**1. The two dashed bands belong to one spin block of the continuum BHZ model, $E_\pm=-Dk^2\pm\sqrt{A^2k^2+m^2}$, with $m=M-Bk^2$. Here $A$ couples the two orbitals, $M$ is the mass at $k=0$, and $B$ and $D$ set the quadratic terms. How can you isolate $m$ without knowing $D$?**

Take half the vertical distance between the bands, $\varepsilon$. The $D$ term moves both equally and cancels. At the left edge, $\varepsilon=|M|$.

**2. Given $A=3.7$ eV Å, which values of $|B|$ fit the dashed pair at the vertical dotted line?**

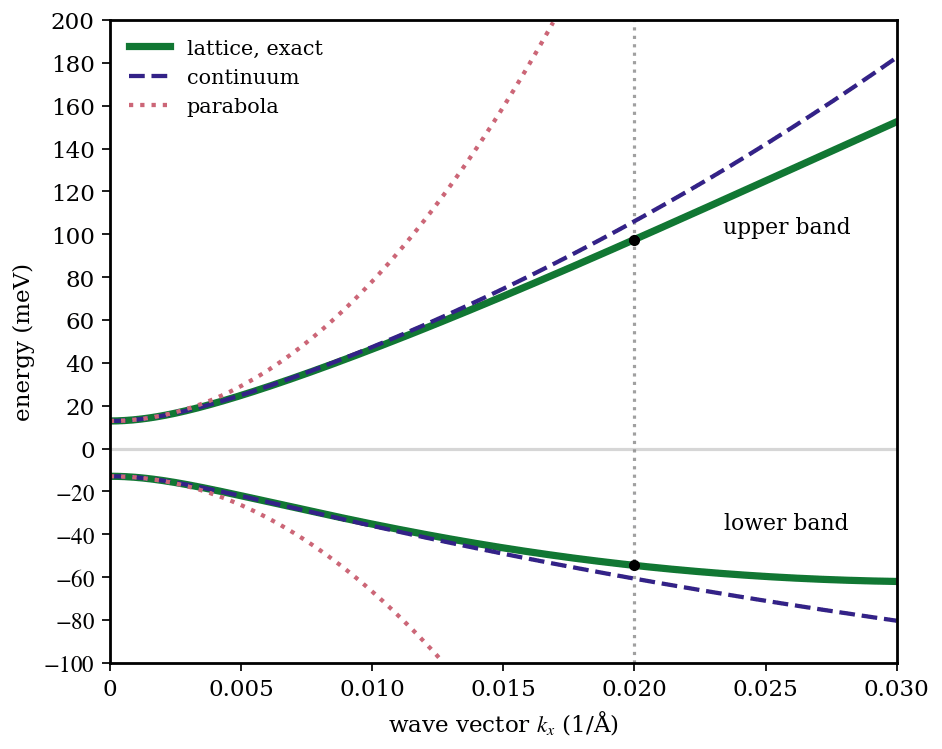

There $\varepsilon\approx83.5$ meV and $Ak=74$ meV, so $|m|=\sqrt{83.5^2-74^2}\approx39$ meV. This exceeds $|M|$, which leaves two possibilities:

- $M$ and $B$ have opposite signs: $|B|k^2=|m|-|M|$, so $|B|\approx64$ eV Å².
- They have the same sign: $|B|k^2=|m|+|M|$, so $|B|\approx129$ eV Å².

**3. Is the insulator topological or trivial?**

Repeat the reading at the right edge, where $Ak=111$ meV. Opposite signs again give about 64 eV Å², but equal signs now give about 93. Only the first choice keeps $B$ constant, so $M/B<0$: the bands are not inverted and the insulator is trivial. The gap at $k=0$ could not decide this, since it contains only $|M|$. Nor do the bands fix the overall sign of the pair $(M,B)$, but the topology needs only their relative sign.

**4. What happens if you put the green pair at the right edge through the same continuum formula?**

Its $\varepsilon$ is smaller than $Ak$, so $m^2$ comes out negative. No real $B$ can repair that; the linear term itself must change. The green bands live on a grid with spacing $a=40$ Å, where $Ak$ becomes $(A/a)\sin ka\approx86$ meV. Now $m^2$ is positive. Replacing $k^2$ by $2(1-\cos ka)/a^2$ as well brings $|B|$ back to roughly 64 eV Å².

Timing: a run of the calculation behind this took 0.13 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
